# Operation count of RI-K and occupied-space RI-K

## Conventions

Take a closed-shell determinant with $o$ doubly occupied real orthonormal orbitals, expanded in $N$ linearly independent real basis functions $\mu,\nu,\lambda,\sigma$. The occupied coefficient columns $C_i$ form the $N\times o$ matrix $C$, the virtual columns are $C_a$, and $D=CC^{\mathsf T}$ is half the total density matrix.

The $M$ real auxiliary functions $P,Q$ have the positive definite Coulomb metric $V_{PQ}=(P|Q)$. The three-index integrals form symmetric matrices $T^P_{\mu\nu}=(P|\mu\nu)$. The resolution of the identity (RI) makes the replacement

$$(\mu\nu|\lambda\sigma)\to\sum_{PQ}T^P_{\mu\nu}\,(V^{-1})_{PQ}\,T^Q_{\lambda\sigma}.$$

The Coulomb matrix $J_{\mu\nu}=\sum_{\lambda\sigma}(\mu\nu|\lambda\sigma)D_{\lambda\sigma}$ and the exchange matrix $K_{\mu\nu}=\sum_{\lambda\sigma}(\mu\lambda|\nu\sigma)D_{\lambda\sigma}$ then become

$$J=\sum_{PQ}T^P\,(V^{-1})_{PQ}\,\operatorname{tr}(T^QD),\qquad K=\sum_{PQ}(V^{-1})_{PQ}\,T^PDT^Q. \tag{1}$$

The exchange energy is $E_x=-\operatorname{tr}(DK)$.

Cost is counted in multiply-adds per build, so that the product of a $k\times l$ and an $l\times m$ matrix costs $klm$. All matrices are treated as dense, without screening or use of permutational symmetry. The matrices $T^P$, $V^{-1}$ and $V^{-1/2}$ are formed once per geometry and stored, and their preparation is not counted. The degree of a count refers to growth of the system with $o$, $N$ and $M$ in fixed proportion.

## Statement

**RI-K is quartic.** With $B^Q_{\mu i}=\sum_{P\nu}(V^{-1/2})_{QP}\,(P|\mu\nu)\,C_{\nu i}$, the exchange matrix is $K_{\mu\nu}=\sum_{Qi}B^Q_{\mu i}B^Q_{\nu i}$, and its three construction steps cost

$$W_K=oN^2M+oNM^2+oN^2M. \tag{2}$$

The angular momenta of the shells enter this count through $N$ and $M$ alone.

**Occupied-space RI-K is also quartic.** The blocks $K_{ij}$ and $K_{ia}$ suffice for the exchange energy and its orbital gradient, and both follow from $KC$. Building $KC$ in place of $K$ changes the last step:

$$W_{\rm occ}=oN^2M+oNM^2+2o^2NM. \tag{3}$$

Applying the metric to occupied pairs changes the middle step as well:

$$W_{\rm pair}=oN^2M+o^2M^2+2o^2NM. \tag{4}$$

## A wrong attempt: exchange at cubic cost

**The argument of this section is wrong, and so are its matrix and its count.**

It starts from a correct count for RI-J. By (1), $J$ is built by forming $\gamma_Q=\operatorname{tr}(T^QD)$, then $d=V^{-1}\gamma$, then $J=\sum_Pd_PT^P$. The cost is cubic:

$$W_J=N^2M+M^2+N^2M.$$

No orbital index survives the first of these steps. The attempt assumes that RI-K, being made of the same integrals, is cubic in the same way, and so sums over the occupied orbitals in its first step too:

$$x^P_\mu=\sum_\nu T^P_{\mu\nu}\Big(\sum_iC_{\nu i}\Big), \tag{W1}$$

$$b^Q_\mu=\sum_P(V^{-1/2})_{QP}\,x^P_\mu, \tag{W2}$$

$$K'_{\mu\nu}=\sum_Qb^Q_\mu b^Q_\nu. \tag{W3}$$

The sum in parentheses needs no multiplication, and the three lines cost

$$W'=N^2M+NM^2+N^2M.$$

The wrong conclusion is that $K'$ is the exchange matrix and that RI-K costs $W'$.

## The symptom

Reversing the sign of one occupied orbital leaves $D$ unchanged, and by (1) it leaves $K$ and $E_x$ unchanged. It does change $\sum_iC_i$, from which $K'$ is built.

Take an assumed dimensionless model with $N=o=2$, $M=1$, $V=1$ and an orthonormal basis, so that $D$ is the unit matrix. Let the single matrix $T$ have the assumed diagonal entries $u$ = 2 and off-diagonal entries $v$ = 1. Equation (1) gives $K=T^2$, and hence

$$E_x=-2(u^2+v^2),$$

which is −10. For the orbitals $C_1=(1,0)^{\mathsf T}$ and $C_2=(0,\pm1)^{\mathsf T}$, the attempt gives

$$E_x'=-\operatorname{tr}(DK')=-2(u\pm v)^2.$$

This is −18 for the upper sign and −2 for the lower. One physical state has received two energies, so $K'$ cannot be its exchange matrix.

## The faulty line

The fault is in (W1). In the Coulomb matrix both factors of an orbital meet the same three-index integral,

$$\gamma_Q=\sum_iC_i^{\mathsf T}T^QC_i,$$

so the sum over $i$ can be completed before the metric is applied. In the exchange matrix one factor meets $T^P$ and the other meets $T^Q$:

$$K=\sum_{PQ}(V^{-1})_{PQ}\sum_i(T^PC_i)(T^QC_i)^{\mathsf T}. \tag{5}$$

Here $i$ links the two factors. Line (W1) sums each factor separately and so replaces a sum of products by a product of sums. With $B^Q_i$ the $i$th column of $B^Q$, it yields $b^Q=\sum_iB^Q_i$, and therefore

$$K'-K=\sum_Q\sum_{i\ne j}B^Q_i\,(B^Q_j)^{\mathsf T}.$$

Each spurious term is odd in orbital $i$ and in orbital $j$, which explains the sign dependence. For $o=1$ the sum is empty, so a test with one occupied orbital cannot reveal the slip.

Contracting with $D$ in place of $C$ does not restore the cubic count: the $M$ products $T^PD$ in (1) cost $N^3M$.

## The mended derivation

### The full matrix

Keep the index $i$, and write $V^{-1}=V^{-1/2}V^{-1/2}$ in (5) with the symmetric square root. The evaluation has three steps.

1. Form $X^P=T^PC$. These are $M$ products of an $N\times N$ with an $N\times o$ matrix, costing $oN^2M$.
2. Form $B^Q=\sum_P(V^{-1/2})_{QP}X^P$. An $M\times M$ matrix multiplies an $M\times oN$ matrix, costing $oNM^2$.
3. Form $K=\sum_QB^Q(B^Q)^{\mathsf T}$. An $N\times oM$ matrix multiplies its transpose, costing $oN^2M$.

Their sum is (2). Multiplying $o$, $N$ and $M$ by $s$ multiplies every term by $s^4$. Each step is a matrix product whose cost is fixed by its dimensions, so two basis sets with equal $N$ and $M$ have equal counts whatever their shells.

### The occupied space

Define $K_{pq}=C_p^{\mathsf T}KC_q$ for any two orbitals. Then

$$E_x=-\operatorname{tr}(C^{\mathsf T}KC)=-\sum_iK_{ii}.$$

The variation $C_i\to C_i+\sum_a\kappa_{ai}C_a$ preserves orthonormality to first order and gives

$$\delta D=\sum_{ai}\kappa_{ai}\,(C_aC_i^{\mathsf T}+C_iC_a^{\mathsf T}).$$

By (1), $E_x$ is a quadratic form in $D$, and the symmetry of $V^{-1}$ makes its two factors of $D$ contribute equally. Thus $\delta E_x=-2\operatorname{tr}(K\,\delta D)$, and

$$\frac{\partial E_x}{\partial\kappa_{ai}}\bigg|_{\kappa=0}=-4K_{ia}.$$

Neither expression contains the virtual block $K_{ab}$. The blocks $K_{ij}$ and $K_{ia}$ follow from $KC$ by one multiplication with the transposed matrix of all orbitals. Its cubic cost $oN^2$ is left out of (3) and (4), as the transformation of $K$ is left out of (2).

Now replace step 3 by

$$KC=\sum_QB^Q\big[(B^Q)^{\mathsf T}C\big].$$

The brackets cost $o^2NM$ and the outer products of matrices cost the same, which proves (3). The last step is shortened by the factor $N/(2o)$, a gain when $N>2o$.

The metric can also be applied after the second orbital transformation. Multiplying (5) by $C$ gives

$$Y^Q=(X^Q)^{\mathsf T}C,\qquad Z^P=\sum_Q(V^{-1})_{PQ}Y^Q,\qquad KC=\sum_PX^PZ^P.$$

These cost $o^2NM$, $o^2M^2$ and $o^2NM$, and adding step 1 proves (4). Because step 1 remains, $W_{\rm pair}>oN^2M$, and the gain is bounded by $W_K/W_{\rm pair}<2+M/N$.

## Size of the error for ferrocene in def2-TZVP

Treat Fe(C₅H₅)₂ as a closed shell with all 96 electrons, so that $o$ = 48. Take the def2-TZVP contractions as given: [6s4p4d1f] on Fe, [5s3p2d1f] on C and [3s1p] on H. With $2l+1$ functions per shell, the atoms carry 45, 31 and 6 functions respectively, and $N$ = 415. The auxiliary dimension is an assumed model parameter, $M$ = 1200, and the counts below belong to that choice.

| Build | First step | Metric step | Remaining steps | Total multiply-adds |
|---|---|---|---|---|
| RI-J | 2.07 × 10⁸ | 1.44 × 10⁶ | 2.07 × 10⁸ | 4.15 × 10⁸ |
| Wrong attempt | 2.07 × 10⁸ | 5.98 × 10⁸ | 2.07 × 10⁸ | 1.01 × 10⁹ |
| RI-K, (2) | 9.92 × 10⁹ | 2.87 × 10¹⁰ | 9.92 × 10⁹ | 4.85 × 10¹⁰ |
| Occupied space, (3) | 9.92 × 10⁹ | 2.87 × 10¹⁰ | 2.29 × 10⁹ | 4.09 × 10¹⁰ |
| Occupied pairs, (4) | 9.92 × 10⁹ | 3.32 × 10⁹ | 2.29 × 10⁹ | 1.55 × 10¹⁰ |

Comparison of $W'$ with (2) gives

$$W_K=o\,W'.$$

The cubic estimate is therefore too low by the factor 48, independently of the assumed $M$. For $s$ molecules treated as one dense system, this factor is multiplied by $s$. For one molecule, an RI-K build costs 117 times as much as an RI-J build.

The occupied-space form (3) shortens the last step by a factor of 4.32. The total falls by a factor of 1.19, because the metric step, the largest of the three here, is unchanged. Form (4) shortens that step too and lowers the total of (2) by a factor of 3.12, against the bound of 4.89. It still costs 15.4 times the wrong cubic estimate.

How much do these comparisons depend on the assumed auxiliary dimension? The plot shows the five totals against $M$ on logarithmic axes, with $o$ = 48 and $N$ = 415 held fixed: the wrong estimate runs parallel to RI-K, too low by the factor $o$ at every $M$. As $M$ grows, form (3) approaches RI-K because their common metric step dominates, while the gain of form (4) increases.

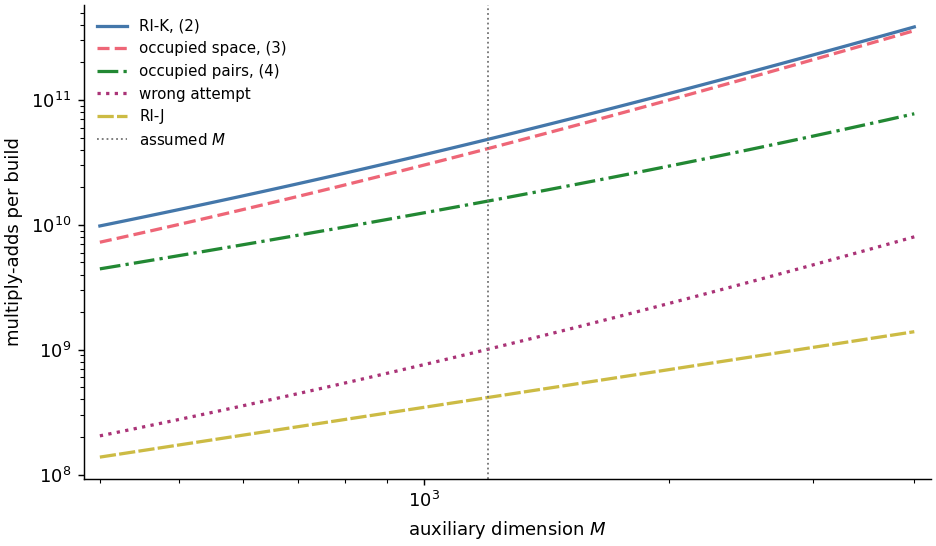

